# Freezing the Einstein factor on a mesh edge

The Scharfetter–Gummel flux for degenerate electrons uses a single number $g$ for the whole edge between two mesh nodes. This guide finds where that assumption enters, derives the first correction when $g$ may vary, and evaluates it for a model InGaAs laser active layer at 30 K. Cover the text below each **Predict** until you have an answer.

## 1. Premises and conventions

Nodes $i$ and $i+1$ are a distance $h$ apart, and $s=(x-x_i)/h$ runs from 0 to 1. On the edge, the temperature $T$, the mobility $\mu$, the effective density of states $N$ and the steady current density $J$ are constant, and the electrostatic potential $\psi$ is linear. With $q>0$ the elementary charge and $V_T=k_BT/q$, define

$$
\eta=\frac{E_F-E_c}{k_BT},\qquad n=N\,F(\eta),\qquad d=\frac{\psi_{i+1}-\psi_i}{V_T},\qquad \delta=\eta_{i+1}-\eta_i .
$$

Here $E_F$ is the electron quasi-Fermi energy, and the band edge is $E_c=-q\psi+\text{const}$. $F$ is positive, smooth and increasing. The conventional current density is $J=\mu n\,dE_F/dx$. Since $E_F=E_c+k_BT\eta$, the scaled flux

$$
y=\frac{Jh}{q\mu V_TN}
\qquad\text{obeys}\qquad
y=F(\eta)\left(\frac{d\eta}{ds}-d\right). \tag{1}
$$

**Predict.** Rewrite the first term as diffusion, that is, as a factor times $dF/ds$. What is the factor?

Because $dF/ds=F'\,d\eta/ds$, the factor is $F/F'$:

$$
y=g(\eta)\frac{dF}{ds}-d\,F,\qquad g(\eta)=\frac{F}{F'}=\frac{1}{(\ln F)'} . \tag{2}
$$

This is the generalised Einstein factor: the diffusion coefficient is $\mu V_T\,g(\eta)$.

## 2. Where the assumption enters

Equation (2) is linear in $F$ with constant coefficients if $g(\eta)$ is replaced by one number $g$. **This replacement is the assumption under study.** Writing $a=d/g$, the solution through both nodal values is

$$
F(s)=F_i+(F_{i+1}-F_i)\frac{e^{as}-1}{e^{a}-1}.
$$

Inserting it in (2) gives the flux, with $B(z)=z/(e^z-1)$ and $B(0)=1$:

$$
J_{SG}=\frac{q\mu V_T\,g}{h}\left[n_{i+1}B\!\left(\frac dg\right)-n_iB\!\left(-\frac dg\right)\right]. \tag{3}
$$

**Predict.** Which $g$ makes this flux vanish when the quasi-Fermi level is constant?

A constant quasi-Fermi level means $d=\delta$. Since $B(-z)=e^zB(z)$, the bracket vanishes when $n_{i+1}/n_i=e^{\delta/g}$. For $\delta\neq0$ this requires

$$
g=\frac{\eta_{i+1}-\eta_i}{\ln F(\eta_{i+1})-\ln F(\eta_i)} . \tag{4}
$$

As $h\to0$ with $\eta$ continuous, the nodal values merge and (4) tends to $F/F'$. For $\delta=0$ this limit defines $g$.

Equation (4) also has a geometric meaning. A constant $g$ in (2) means that $\ln F$ is a straight line in $\eta$ with slope $1/g$. The scheme therefore replaces the true statistics by

$$
\tilde F(\eta)=F_i\,e^{(\eta-\eta_i)/g},
$$

which agrees with $F$ at both nodes. The error lies in the gap between the curve and its chord,

$$
r(\eta)=\ln F(\eta)-\ln\tilde F(\eta),\qquad r(\eta_i)=r(\eta_{i+1})=0. \tag{5}
$$

## 3. Let $g$ vary

Return to (1), which contains no frozen factor, and solve it for the slope: $d\eta/ds=d+y/F(\eta)$. Take $\delta\ne0$. The slope cannot vanish on the edge, since a zero would make $\eta$ constant by uniqueness of the solution. Separation of variables is therefore allowed, and the edge length fixes the flux:

$$
\int_{\eta_i}^{\eta_{i+1}}\frac{d\eta}{d+y/F(\eta)}=1. \tag{6}
$$

With $\tilde F$ in place of $F$, the same condition returns $y_{SG}=J_{SG}h/(q\mu V_TN)$.

**Predict.** If $F$ is raised by the same factor everywhere on the edge, what happens to $y$? What should happen if the factor varies?

A common factor multiplies $y$, because (6) contains the ratio $y/F$. A varying factor should lead to an average, and its weight follows from (6). Put $\ln F_\lambda=\ln\tilde F+\lambda r$, so that $\lambda=0$ is the frozen scheme and $\lambda=1$ the true statistics. Differentiate (6) with respect to $\lambda$ at $\lambda=0$, for $y_{SG}\neq0$:

$$
\int_{\eta_i}^{\eta_{i+1}}\frac{y_{SG}/\tilde F}{(d+y_{SG}/\tilde F)^2}
\left(r-\frac{d\ln y}{d\lambda}\right)d\eta=0 .
$$

The derivative of $\ln y$ does not depend on $\eta$ and can leave the integral. To first order in $r$,

$$
\boxed{\;J\simeq J_{SG}\,(1+\langle r\rangle),\qquad
\langle r\rangle=\frac{\int W r\,d\eta}{\int W\,d\eta},\qquad
W=\frac{\tilde F}{(d\,\tilde F+y_{SG})^2}\;} \tag{7}
$$

with both integrals taken from $\eta_i$ to $\eta_{i+1}$. The correction multiplies $J_{SG}$, so the zero at constant quasi-Fermi level survives. The weight is positive, so a curve $\ln F$ above its chord gives a correction that increases the magnitude of the flux.

## 4. The short-edge form

Let $\delta/g$ and $d/g$ be small. Then $\tilde F$ and the slope $d+y_{SG}/\tilde F$ are nearly constant along the edge, and so is $W$. Let $t=\eta-\eta_m$ be the distance from the midpoint $\eta_m=(\eta_i+\eta_{i+1})/2$. To leading order the gap is a parabola:

$$
r\simeq-\frac{(\ln F)''}{2}\left(\frac{\delta^2}{4}-t^2\right).
$$

**Predict.** Does the leading correction depend on the field $d$?

It does not. With a flat weight, the mean of the parabola gives

$$
\frac{J-J_{SG}}{J_{SG}}\simeq-\frac{\delta^2}{12}(\ln F)''
=\frac{\delta^2}{12}\,\frac{g'(\eta_m)}{g(\eta_m)^2}. \tag{8}
$$

The last form uses $(\ln F)'=1/g$. For Boltzmann statistics, $F=e^\eta$, so $g'=0$ and the correction vanishes.

For a parabolic band in three dimensions, $F=F_{1/2}$, the Fermi–Dirac integral normalised by $1/\Gamma(3/2)$. For $\eta\gg1$ the leading Sommerfeld term is $F_{1/2}\simeq 4\eta^{3/2}/(3\sqrt\pi)$. Then $(\ln F)''\simeq-3/(2\eta^2)$, and (8) becomes

$$
\frac{J-J_{SG}}{J_{SG}}\simeq\frac18\left(\frac{\delta}{\eta_m}\right)^2
=\frac18\left(\frac{\Delta E}{E_m}\right)^2, \tag{9}
$$

where $E=E_F-E_c$, $\Delta E$ is its difference between the nodes and $E_m$ is its mean. At fixed energies, the temperature cancels.

## 5. The active layer at 30 K

Model the active layer as a bulk InGaAs region of uniform composition with one parabolic conduction band. Its assumed effective mass is $m=0.05\,m_e$, and

$$
N=2\left(\frac{m k_BT}{2\pi\hbar^2}\right)^{3/2}.
$$

The Fermi–Dirac integral is evaluated from its Sommerfeld expansion for $\eta\gg1$, taken through the second correction:

$$
F_{1/2}(\eta)\simeq\frac{4\eta^{3/2}}{3\sqrt\pi}\left(1+\frac{\pi^2}{8\eta^2}+\frac{7\pi^4}{640\,\eta^4}\right).
$$

One edge lies in a graded part of the electron density. The assumed values of $E_F-E_c$ are 60 meV at the left node and 100 meV at the right node. The model then gives:

| Quantity | Left node | Right node |
|---|---:|---:|
| $\eta$ | 23.2 | 38.7 |
| $n$ (cm⁻³) | 7.48 × 10¹⁷ | 1.61 × 10¹⁸ |
| local $g=F_{1/2}/F_{-1/2}$ | 15.5 | 25.8 |

The local factor uses $F_{1/2}'=F_{-1/2}$. The frozen factor from (4) is $g=20.2$, between the two nodal values.

**Predict.** The edge spans $\delta=15.5$ thermal energies. Does a step this large make the correction large?

The step must be compared with $g$, and $\delta/g=\ln(n_{i+1}/n_i)=0.765$. Equation (9) gives a correction of 3.12 %.

Condition (6) can check this without an expansion in $r$. Three currents make its evaluation direct:

- **Small current.** As $d\to\delta$, expansion of (6) in $y$ gives $y\simeq\delta(\delta-d)/\int d\eta/F$. Hence $J/J_{SG}$ tends to $\int d\eta/\tilde F$ divided by $\int d\eta/F$.
- **Opposed drift.** Choose $y=F_i\,d$. By (2), diffusion at the left node is then twice as large as the opposing drift. Condition (6) gives $d=\int F\,d\eta/(F+F_i)$, and (3) gives $J_{SG}$ for this $d$.
- **No field.** For $d=0$, $y=\int F\,d\eta$, while $y_{SG}=\int\tilde F\,d\eta$.

All integrals run from $\eta_i$ to $\eta_{i+1}$. The results are:

| Case | $\psi_{i+1}-\psi_i$ (mV) | $J/J_{SG}-1$ from (6) (%) | $\langle r\rangle$ from (7) (%) |
|---|---:|---:|---:|
| small current, limit | 40.0 | 3.28 | 3.24 |
| opposed drift | 24.0 | 3.30 | 3.25 |
| no field | 0 | 3.22 | 3.16 |

In all three cases the frozen factor makes the flux too small. The short-edge estimate (9) agrees with each value from (6) to within a tenth of that value. Neither $\mu$ nor $h$ is needed for these ratios, because both cancel at fixed nodal values and fixed $d$.

## 6. Turn the result into a mesh rule

**Predict.** Keep $E_m=80.0$ meV and halve $\Delta E$. By what factor does the leading correction fall?

By (9), it falls by a factor of 4. The same equation gives the step for a chosen relative correction $c$:

$$
\Delta E=E_m\sqrt{8c}. \tag{10}
$$

For $c=1$ %, the step in $E_F-E_c$ is 22.6 meV. With this step and no field, condition (6) gives a correction of 1.01 %.

The plot below shows the relative correction against the step $\Delta E$, with $E_m=80.0$ meV and $T=30$ K held fixed, from condition (6) in two cases and from the estimate (9). For small steps the three curves nearly coincide, as expected of a leading correction that does not depend on the field. For large steps the two cases separate and the estimate lies below both, so (10) then allows too large a step.

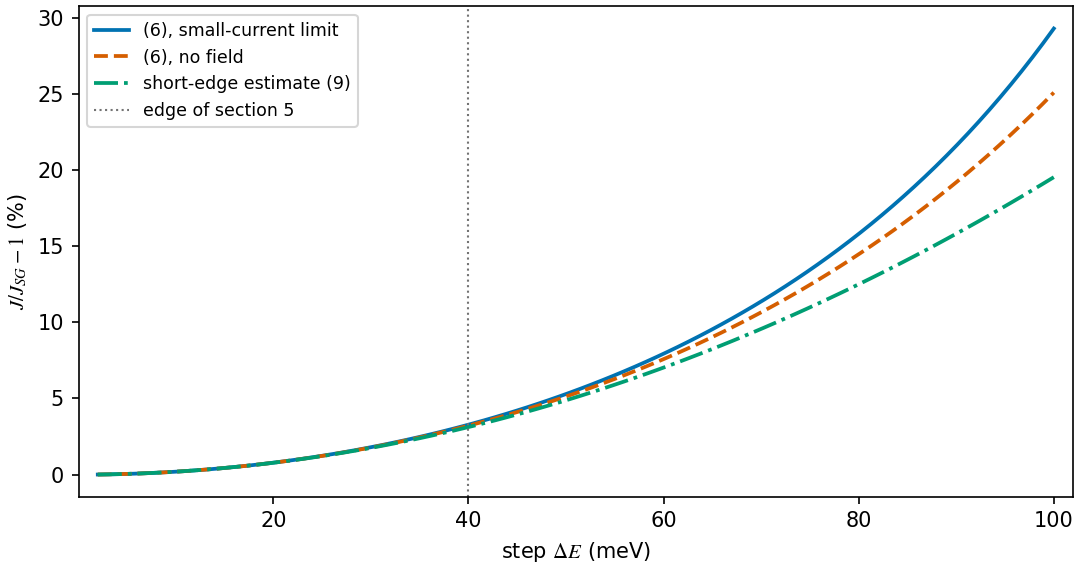

The corrected picture is now complete. Equation (4) fixes the slope of the chord and thereby the zero of the flux. Equation (7) supplies the effect of the curvature that the chord leaves out.